Premises. A chromium edge is modelled as a thin screen with amplitude transmission t = 0 for x < 0 and t = 1 for x > 0, with x measured at image scale. A monochromatic scalar plane wave of unit intensity arrives normally. The lens, in focus and free of aberrations, passes a component exp(iκx) unchanged if |κ| ≤ k = 2πNA/λ and blocks it otherwise. The image amplitude E is then real, and I = E². Numbers refer to KrF light, λ = 248 nm, and numerical aperture NA = 0.70.

Where the sine integral comes from. The step is t = 1/2 + (1/π)∫₀^∞ sin(κx) dκ/κ. Cutting the integral at k gives

E = 1/2 + Si(kx)/π, with Si(u) = ∫₀^u sin v dv/v.

Hence E(0) = 1/2 and E′ = sin(kx)/(πx). At the edge, I = 1/4 and the log-slope is (ln I)′ = 2E′/E = 4k/π = 8NA/λ = 0.0226 nm⁻¹. The first bright-side maximum lies at x = π/k = λ/(2NA) = 177 nm. Its height, [1/2 + Si(π)/π]² = 1.187, is independent of λ and NA.

The smallest model: three waves. Repeat the edge as equal clear and opaque stripes of pitch 2π/q, clear for 0 < x < π/q. Then

t = 1/2 + (2/π) Σ sin(mqx)/m, summed over odd m > 0.

Order 0 supplies the edge amplitude, and a slope requires at least the pair ±1. Choose q = k/2. Orders ±2 have zero amplitude and higher ones are blocked, leaving

E₁ = 1/2 + (2/π) sin(kx/2).

This has E₁(0) = 1/2, E₁′(0) = k/π and its first maximum at π/k. One choice of pitch thus reproduces the edge intensity, the log-slope and the peak position exactly. The peak intensity is higher: (1/2 + 2/π)² = 1.292.

From three waves to the isolated edge. Take q = k/(2n), with n a positive integer, so that 2n + 1 waves pass:

Eₙ = 1/2 + (2/π) Σ sin[(2j − 1)qx]/(2j − 1), j = 1, …, n.

Multiplying Eₙ′ by sin(qx) makes the sum telescope, giving

Eₙ′ = (q/π) sin(kx)/sin(qx).

Every n therefore shares the same edge slope and peak position, and Eₙ′ → E′ as n → ∞ at fixed x. Integrating to the peak, with v = kx,

Eₙ − E = (1/π)∫₀^π sin v {1/[2n sin(v/(2n))] − 1/v} dv.

This is positive because sin y < y for y > 0. The braces expand as v/(24n²) + O(n⁻⁴), so the excess peak amplitude is 1/(24n²) + O(n⁻⁴). The peak intensities are:

3 waves, pitch 708.6 nm: 1.292
5 waves, pitch 1417 nm: 1.210
9 waves, pitch 2834 nm: 1.193
Isolated edge: 1.187

Why a quarter and not a half. Both E − 1/2 and Eₙ − 1/2 are odd in x, so the edge halves the amplitude, and squaring gives 1/4. Half intensity requires E = 1/√2 and lies on the clear side. Three waves place it at x = (2/k) arcsin[π(√2 − 1)/4] = 37.4 nm; the isolated edge places it at 37.6 nm.

What the log-slope controls. Let a contour print where dose D times I equals a fixed threshold. Differentiating gives dx/d(ln D) = −1/(ln I)′. For a contour at the geometric edge, both models give −λ/(8NA) = −44.3 nm: raising the dose moves the contour into the shadow.

The intensity profiles for 3, 5 and 9 waves and for the isolated edge all pass through I = 1/4 at x = 0 with the same slope, which is why a contour there responds to dose in the same way for each. Drawn for λ = 248 nm and NA = 0.70, they also peak together at x = 177 nm, where the height falls from 1.292 for three waves toward the edge's 1.187 as waves are added. Beyond the peak the three-wave image drops toward its next opaque stripe, while the nine-wave image stays close to that of the isolated edge.

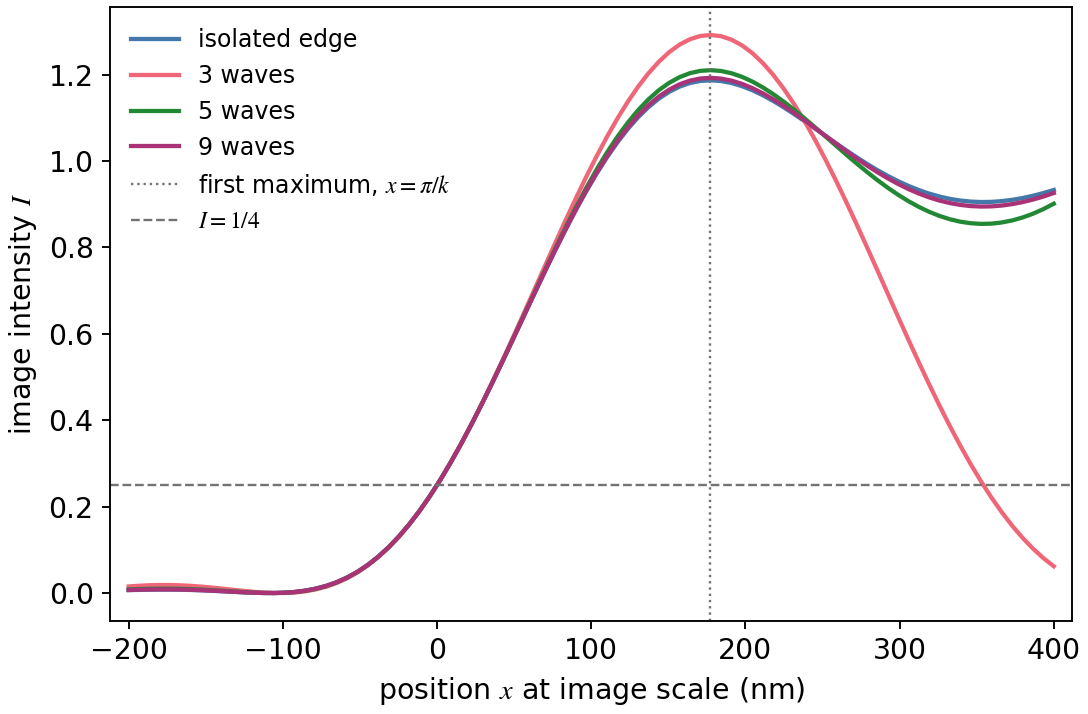

